# The first-order response of the occupied-state projector

A perturbation of a Hamiltonian with a gap changes the subspace of its occupied states. We derive the first-order change of the projector onto that subspace as a contour integral, reduce the integral to a sum over occupied states, and bound the result in terms of the gap. At each **Predict** prompt, work out your answer before reading on.

## 1. Premises and notation

**Premise 1.** The one-particle Hamiltonian $H$ is Hermitian and acts on a space of finite dimension $M$. It has orthonormal eigenvectors $|n\rangle$ and eigenvalues $\varepsilon_1\le\dots\le\varepsilon_M$.

**Premise 2.** The lowest $N$ states, with $1\le N<M$, are occupied. They are called valence states and labelled $v,v'$. The others are empty, are called conduction states and are labelled $c,c'$. The two groups are separated by a gap

$$E_g=\varepsilon_{N+1}-\varepsilon_N>0 .$$

Degeneracies within either group are allowed.

**Premise 3.** The perturbed Hamiltonian is $H(\lambda)=H+\lambda\,\delta V$, with $\lambda$ real. The Hermitian operator $\delta V$ is given, is independent of $\lambda$, and stands for the whole change of the one-particle Hamiltonian. The lowest $N$ states of $H(\lambda)$ are the occupied ones.

The unperturbed valence and conduction projectors are

$$P=\sum_v|v\rangle\langle v|,\qquad Q=1-P=\sum_c|c\rangle\langle c| .$$

Orthonormality gives $P^2=P$, $Q^2=Q$ and $PQ=QP=0$. We write $P(\lambda)$ for the valence projector of $H(\lambda)$ and seek

$$\delta P=\left.\frac{dP(\lambda)}{d\lambda}\right|_{\lambda=0}.$$

Matrix elements are abbreviated as $V_{mn}=\langle m|\delta V|n\rangle$. Two norms are needed. The operator norm $\|A\|$ is the largest singular value of $A$ and obeys $\|AB\|\le\|A\|\,\|B\|$. The Hilbert–Schmidt norm is defined by

$$\|A\|_{\rm HS}^2=\operatorname{tr}(A^\dagger A)=\sum_{m,n}|\langle m|A|n\rangle|^2 .$$

Finally, let $\Gamma$ be a counterclockwise circle in the complex energy plane, centred on the real axis, which crosses that axis once below $\varepsilon_1$ and once inside the gap. It encloses all valence eigenvalues and no conduction eigenvalue. Its length is $\ell$, and its least distance from an eigenvalue of $H$ is $d>0$.

## 2. The projector as an integral

For complex $z$ outside the spectrum, define the Green's function, or resolvent, with the sign convention

$$G(z)=(z-H)^{-1}=\sum_n\frac{|n\rangle\langle n|}{z-\varepsilon_n}. \tag{1}$$

To verify the sum, apply $z-H$ to it. Each denominator cancels, leaving $\sum_n|n\rangle\langle n|=1$.

> **Predict.** Integrate Eq. (1) around $\Gamma$ and divide by $2\pi i$. Which terms survive, and with what weight?

By Cauchy's integral formula, $(2\pi i)^{-1}\oint_\Gamma dz/(z-\varepsilon_n)$ equals 1 when $\varepsilon_n$ lies inside $\Gamma$ and 0 when it lies outside. Each valence term survives with weight 1 and each conduction term drops out:

$$P=\frac{1}{2\pi i}\oint_\Gamma G(z)\,dz . \tag{2}$$

The right side is built from $H$ by inversion and integration. We can therefore differentiate it without following individual eigenvectors as $\lambda$ changes.

## 3. Keeping the contour fixed

To differentiate Eq. (2), we want one contour that serves for a whole interval of $\lambda$.

> **Predict.** How large may $|\lambda|\,\|\delta V\|$ be if no eigenvalue is to reach $\Gamma$?

Weyl's inequality for Hermitian matrices states that the eigenvalues, taken in ascending order, obey $|\varepsilon_n(\lambda)-\varepsilon_n|\le|\lambda|\,\|\delta V\|$. Every unperturbed eigenvalue is at least a distance $d$ from $\Gamma$. A sufficient condition is therefore

$$|\lambda|\,\|\delta V\|<d . \tag{3}$$

Under this condition the lowest $N$ eigenvalues stay inside $\Gamma$ and the others stay outside. The argument of Section 2 then applies to $H(\lambda)$ with the same contour:

$$P(\lambda)=\frac{1}{2\pi i}\oint_\Gamma G_\lambda(z)\,dz,\qquad G_\lambda(z)=\bigl(z-H(\lambda)\bigr)^{-1}. \tag{4}$$

A resolvent of a Hermitian matrix is diagonal in an orthonormal basis, so its operator norm is the reciprocal of the distance from $z$ to the nearest eigenvalue. For $z$ on $\Gamma$ this gives

$$\|G\|\le\frac1d,\qquad \|G_\lambda\|\le\frac{1}{d-|\lambda|\,\|\delta V\|}. \tag{5}$$

## 4. Differentiating the integral

> **Predict.** For numbers, the derivative of $1/(z-\varepsilon-\lambda u)$ at $\lambda=0$ is $u/(z-\varepsilon)^2$. What replaces it when $H$ and $\delta V$ do not commute?

Start from the difference of the inverses, $G^{-1}-G_\lambda^{-1}=\lambda\,\delta V$. Multiply by $G$ on the left and by $G_\lambda$ on the right:

$$G_\lambda=G+\lambda\,G\,\delta V\,G_\lambda .$$

Substitute this identity into its own right side:

$$G_\lambda=G+\lambda\,G\,\delta V\,G+\lambda^2\,G\,\delta V\,G\,\delta V\,G_\lambda . \tag{6}$$

The first-order term has one resolvent on each side of the perturbation, and its sign is positive in the convention of Eq. (1). Inserting Eq. (6) into Eq. (4) gives

$$P(\lambda)=P+\frac{\lambda}{2\pi i}\oint_\Gamma G\,\delta V\,G\,dz+\mathcal R(\lambda),$$

where $\mathcal R(\lambda)$ is the integral of the last term of Eq. (6), divided by $2\pi i$. The norm of a contour integral is at most the length of the contour times the largest norm of the integrand. With Eq. (5),

$$\|\mathcal R(\lambda)\|\le\frac{\ell}{2\pi}\,\frac{\lambda^2\|\delta V\|^2}{d^2\,\bigl(d-|\lambda|\,\|\delta V\|\bigr)}. \tag{7}$$

Hence $\mathcal R(\lambda)/\lambda\to0$ as $\lambda\to0$. The derivative exists and equals

$$\boxed{\;\delta P=\frac{1}{2\pi i}\oint_\Gamma G(z)\,\delta V\,G(z)\,dz\;} \tag{8}$$

## 5. Evaluating the residues

Insert Eq. (1) for both resolvents in Eq. (8). The matrix elements become

$$\langle m|\delta P|n\rangle=V_{mn}\,J_{mn},\qquad J_{mn}=\frac{1}{2\pi i}\oint_\Gamma\frac{dz}{(z-\varepsilon_m)(z-\varepsilon_n)} .$$

The number $J_{mn}$ is symmetric in its indices and depends on the positions of two poles.

> **Predict.** Treat two conduction levels, two valence levels, and one of each. In particular, does $J_{vv'}$ grow without bound as two valence levels approach each other?

**Two conduction levels.** Both poles lie outside $\Gamma$. The integrand is analytic on and inside the contour, so Cauchy's theorem gives $J_{cc'}=0$.

**Two valence levels of different energy.** Both simple poles lie inside, and their residues cancel:

$$J_{vv'}=\frac{1}{\varepsilon_v-\varepsilon_{v'}}+\frac{1}{\varepsilon_{v'}-\varepsilon_v}=0 .$$

The cancellation holds however small the spacing is.

**Two valence levels of equal energy.** This case includes $v=v'$. The integrand is $(z-\varepsilon_v)^{-2}$, a double pole with no term in $(z-\varepsilon_v)^{-1}$. Its residue is zero, so again $J_{vv'}=0$.

**One level of each kind.** The pole at $\varepsilon_v$ lies inside and the pole at $\varepsilon_c$ lies outside. The single enclosed residue is

$$J_{cv}=J_{vc}=\frac{1}{\varepsilon_v-\varepsilon_c}.$$

Collecting the cases, we have

$$\langle c|\delta P|v\rangle=\frac{V_{cv}}{\varepsilon_v-\varepsilon_c},\qquad \langle v|\delta P|c\rangle=\frac{V_{vc}}{\varepsilon_v-\varepsilon_c}, \tag{9}$$

$$\langle v|\delta P|v'\rangle=\langle c|\delta P|c'\rangle=0 . \tag{10}$$

Every remaining denominator is negative and has magnitude at least $E_g$. Spacings within the valence group or within the conduction group appear in no denominator.

## 6. From the contour to a sum over valence states

Equations (9) and (10) give the operator

$$\delta P=\sum_{v,c}\frac{|c\rangle V_{cv}\langle v|+|v\rangle V_{vc}\langle c|}{\varepsilon_v-\varepsilon_c}.$$

> **Predict.** Fix $v$ and sum the first term over $c$. The sum resembles $G(\varepsilon_v)$, but $G$ has a pole there. Which operator appears instead?

It is the conduction part of the Green's function,

$$G_{\rm c}(z)=\sum_c\frac{|c\rangle\langle c|}{z-\varepsilon_c}.$$

Off the spectrum this equals $QG(z)Q$. The defining sum contains no valence pole, so it is finite at $z=\varepsilon_v$. For fixed $v$, the first terms add up to $G_{\rm c}(\varepsilon_v)\,\delta V\,|v\rangle\langle v|$. The second terms are their Hermitian conjugates, because $V_{vc}=V_{cv}^*$ and the energies are real. Thus

$$\boxed{\;\delta P=\sum_v\Bigl[G_{\rm c}(\varepsilon_v)\,\delta V\,|v\rangle\langle v|+\text{h.c.}\Bigr]\;} \tag{11}$$

where h.c. denotes the Hermitian conjugate of the preceding term. In particular, $\delta P$ is Hermitian.

> **Predict.** Can you find the vector $|\delta v\rangle=G_{\rm c}(\varepsilon_v)\,\delta V|v\rangle$ without knowing the conduction eigenvectors? Try applying $\varepsilon_v-H$ to it.

The factor $\varepsilon_v-H$ cancels each denominator, so $(\varepsilon_v-H)\,G_{\rm c}(\varepsilon_v)=Q$. Also $PG_{\rm c}=0$. The vector therefore solves the Sternheimer equation

$$(\varepsilon_v-H)\,|\delta v\rangle=Q\,\delta V|v\rangle,\qquad P|\delta v\rangle=0 .$$

On the range of $Q$, the eigenvalues of $\varepsilon_v-H$ are at most $-E_g$. None is zero, so the solution is unique. Since $Q=1-P$, the equation is built from $H$, $\delta V$ and the valence states. Its solutions give

$$\delta P=\sum_v\bigl(|\delta v\rangle\langle v|+|v\rangle\langle\delta v|\bigr).$$

## 7. The block structure and an independent check

Written with projectors, Eq. (10) reads

$$\boxed{\;P\,\delta P\,P=0,\qquad Q\,\delta P\,Q=0\;} \tag{12}$$

> **Predict.** Can you obtain Eq. (12) without any integral, from $P(\lambda)^2=P(\lambda)$?

Differentiate that identity at $\lambda=0$:

$$P\,\delta P+\delta P\,P=\delta P .$$

Multiplying by $P$ on both sides gives $2P\,\delta P\,P=P\,\delta P\,P$, so this block vanishes. Multiplying by $Q$ on both sides makes the left side zero, because $QP=PQ=0$, so $Q\,\delta P\,Q$ vanishes too.

The other two blocks follow from a second identity, $[H(\lambda),P(\lambda)]=0$, whose derivative is

$$[H,\delta P]+[\delta V,P]=0 .$$

Its element between $\langle c|$ and $|v\rangle$ is

$$(\varepsilon_c-\varepsilon_v)\,\langle c|\delta P|v\rangle+V_{cv}=0 .$$

This reproduces Eq. (9), including its sign.

> **Predict.** What does the block structure imply for the number of occupied states, and for the sum of their energies?

All diagonal elements of $\delta P$ vanish in the eigenbasis of $H$. Hence $\operatorname{tr}\delta P=0$, in agreement with $\operatorname{tr}P(\lambda)=N$.

The sum of the occupied energies is $W(\lambda)=\operatorname{tr}[H(\lambda)P(\lambda)]$. With a prime for $d/d\lambda$,

$$W'(\lambda)=\operatorname{tr}[\delta V\,P(\lambda)]+\operatorname{tr}[H(\lambda)P'(\lambda)] .$$

Under condition (3), $H(\lambda)$ has a gap of its own, so Eq. (10) holds for $P'(\lambda)$ in the eigenbasis of $H(\lambda)$. The second trace is then zero. Differentiating the first trace and using Eq. (9) gives

$$W''(0)=\operatorname{tr}(\delta V\,\delta P)=-2\sum_{v,c}\frac{|V_{cv}|^2}{\varepsilon_c-\varepsilon_v}\le0 . \tag{13}$$

## 8. Bounding the response

> **Predict.** The response has two blocks of equal Hilbert–Schmidt norm. Is its norm twice that of one block, or $\sqrt2$ times? Which part of $\delta V$ enters the bound?

The squared norm is a sum over matrix elements, and the two blocks occupy different positions in the matrix. Their squared norms add, which gives the factor $\sqrt2$. From Eqs. (9) and (10),

$$\|\delta P\|_{\rm HS}^2=2\sum_{v,c}\frac{|V_{cv}|^2}{(\varepsilon_c-\varepsilon_v)^2}.$$

By Premise 2, $\varepsilon_c-\varepsilon_v\ge E_g$ for every pair. Replacing each denominator by $E_g^2$ cannot decrease any term, so

$$\|\delta P\|_{\rm HS}^2\le\frac{2}{E_g^2}\sum_{v,c}|V_{cv}|^2 .$$

The operator $Q\,\delta V\,P$ has the elements $V_{cv}$ in its conduction–valence block and zeros elsewhere. The last sum is therefore its squared Hilbert–Schmidt norm, and

$$\boxed{\;\|\delta P\|_{\rm HS}\le\frac{\sqrt2\,\|Q\,\delta V\,P\|_{\rm HS}}{E_g}\;} \tag{14}$$

The comparison was made term by term with non-negative terms. Equality thus holds if and only if $V_{cv}=0$ for every pair with $\varepsilon_c-\varepsilon_v>E_g$. Another consequence of Eq. (14) is that a perturbation with $Q\,\delta V\,P=0$, such as a constant shift of the potential, gives $\delta P=0$.

Equations (8), (11), (12) and (14) hold under Premises 1 to 3: a finite-dimensional Hermitian problem, a filled group of lowest levels below a gap, and a given Hermitian perturbation. For a finite $\lambda$ that satisfies condition (3), Eq. (7) bounds the error of $P+\lambda\,\delta P$.

## 9. Numerical illustration: a two-level model of H₂

Take two orthonormal orbitals $|L\rangle$ and $|R\rangle$, centred on fixed nuclei at $x=-b/2$ and $x=b/2$. In this basis, with

$$\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad \sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},$$

the model is defined by the Hamiltonian $H=-t\,\sigma_x$, with $t>0$, and the position operator $x=-(b/2)\,\sigma_z$. Two independent electrons of opposite spin fill the lower orbital. The projector acts on spatial orbitals, so $N=1$ and totals over both electrons carry a factor 2.

We assume a hopping energy $t$ of 5 eV and a separation $b$ of 0.75 Å. The numbers below are properties of this model.

The highest occupied molecular orbital (HOMO) and the lowest unoccupied one (LUMO) are

$$|v\rangle=\frac{|L\rangle+|R\rangle}{\sqrt2},\qquad |c\rangle=\frac{|L\rangle-|R\rangle}{\sqrt2},$$

with $\varepsilon_v=-t$ and $\varepsilon_c=t$. The gap $E_g=2t$ is 10 eV.

Apply a uniform electric field $\mathcal E$ of 1 V/Å along $+x$, with $\lambda=1$ corresponding to this field. An electron has charge $-q$, where $q>0$, so its potential energy is

$$\delta V=q\mathcal E x=-w\,\sigma_z,\qquad w=\tfrac12\,q\mathcal E b .$$

Here $w$ is 0.375 eV. Since $\sigma_z=|c\rangle\langle v|+|v\rangle\langle c|$, the coupling is $V_{cv}=-w$.

> **Predict.** Which site gains electrons? Is the bound (14) strict, or is it an equality?

**By the contour.** Equation (1) gives $G\,\delta V\,G=-w\,\sigma_z/[(z+t)(z-t)]$. Choose $\Gamma$ as $z=-t+te^{i\theta}$, with $0\le\theta\le2\pi$, for which $d=t$ and $\ell=2\pi t$. Then $dz=i(z+t)\,d\theta$, and Eq. (8) becomes $\delta P=p\,\sigma_z$ with

$$p=\frac{w}{2\pi t}\int_0^{2\pi}\frac{d\theta}{2-e^{i\theta}}=\frac{w}{2\pi t}\int_0^{2\pi}\frac{2-\cos\theta}{5-4\cos\theta}\,d\theta .$$

The imaginary part has dropped out because it is odd about $\theta=\pi$. Numerical quadrature gives the value 0.03750 for $p$.

**By the valence sum.** Here $G_{\rm c}(\varepsilon_v)=-|c\rangle\langle c|/(2t)$, so Eq. (11) gives

$$\delta P=\frac{w}{2t}\bigl(|c\rangle\langle v|+|v\rangle\langle c|\bigr)=\frac{w}{2t}\,\sigma_z .$$

The coefficient $w/(2t)$ is 0.03750, in agreement with the quadrature. The response has no $|v\rangle\langle v|$ or $|c\rangle\langle c|$ term, as Eq. (12) requires. To first order, the left site, where the potential energy is lower, gains $2p$ = 0.0750 electrons, and the right site loses as many.

**The bound.** The norm $\|\delta P\|_{\rm HS}=\sqrt2\,p$ is 0.0530. Since $\|Q\,\delta V\,P\|_{\rm HS}=w$, the right side of Eq. (14) is $\sqrt2\,w/E_g$ = 0.0530. Equality holds because the single transition lies at the gap energy. The constant $\sqrt2$ in Eq. (14) therefore cannot be lowered.

**The induced dipole.** To first order, the two electrons acquire the dipole moment

$$\mu=-2q\operatorname{tr}(x\,\delta P)=\frac{q\,b\,w}{t}=\alpha\,\mathcal E,\qquad \alpha=\frac{q^2b^2}{E_g}.$$

The model's dipole is 0.270 D, directed along the field. Its polarizability volume $\alpha/(4\pi\epsilon_0)$, with $\epsilon_0$ the vacuum permittivity, is 0.810 Å³. Equation (13) gives the same polarizability through $2W''(0)=-2w^2/t=-\alpha\,\mathcal E^2$.

> **Predict.** The square of $H(\lambda)$ is a multiple of the identity. Use this to find $P(\lambda)$ without expanding. How far is $P+\delta P$ from $P(1)$?

Because $\sigma_x$ and $\sigma_z$ anticommute and each squares to 1, we have $H(\lambda)^2=\Omega_\lambda^2$ with $\Omega_\lambda=\sqrt{t^2+\lambda^2w^2}$. The traceless matrix $H(\lambda)$ thus has eigenvalues $\pm\Omega_\lambda$, and the projector onto the lower one is

$$P(\lambda)=\frac12\left(1-\frac{H(\lambda)}{\Omega_\lambda}\right)=\frac12\left(1+\frac{t\,\sigma_x+\lambda w\,\sigma_z}{\Omega_\lambda}\right).$$

Its derivative at $\lambda=0$ is $w\sigma_z/(2t)$, which confirms $\delta P$ by a third route. At $\lambda=1$ the coefficient of $\sigma_z$ is $w/(2\Omega_1)$ = 0.03739, against the first-order value 0.03750. Subtracting $P+\delta P$ from $P(1)$ leaves

$$\mathcal R(1)=\frac12\left(\frac{t}{\Omega_1}-1\right)\left(\sigma_x+\frac wt\,\sigma_z\right),\qquad \|\mathcal R(1)\|=\frac{\Omega_1-t}{2t},$$

where we used that the last bracket has eigenvalues $\pm\Omega_1/t$. Condition (3) is met, since $\|\delta V\|=w$ is less than $d=t$. The remainder has norm 0.00140, which lies below the bound $w^2/[t(t-w)]$ = 0.00608 given by Eq. (7).

The comparison of the remainder with Eq. (7) extends to other values of $\lambda$: the plot shows the exact $\|\mathcal R(\lambda)\|=(\Omega_\lambda-t)/(2t)$, its bound and the first-order term $\|\lambda\,\delta P\|=\lambda w/(2t)$ on logarithmic axes, for $t$ = 5 eV and $w$ = 0.375 eV. At small $\lambda$ the first-order term grows as $\lambda$, while the remainder and its bound grow as $\lambda^2$, with the bound larger by a factor of 4. The bound diverges as $\lambda$ approaches $t/w$ = 13.3, where condition (3) ceases to hold, although the exact remainder stays finite.

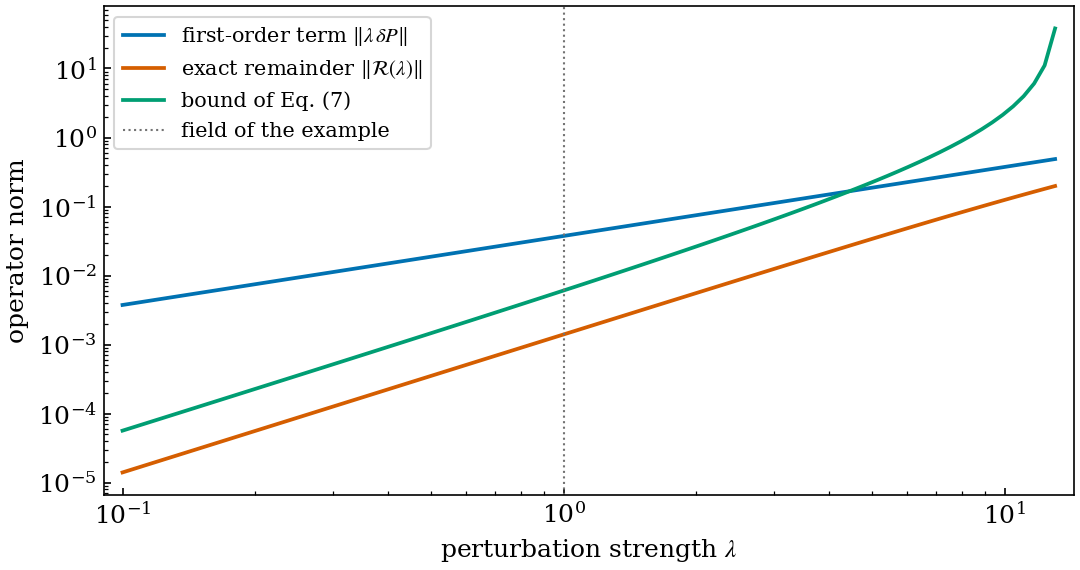

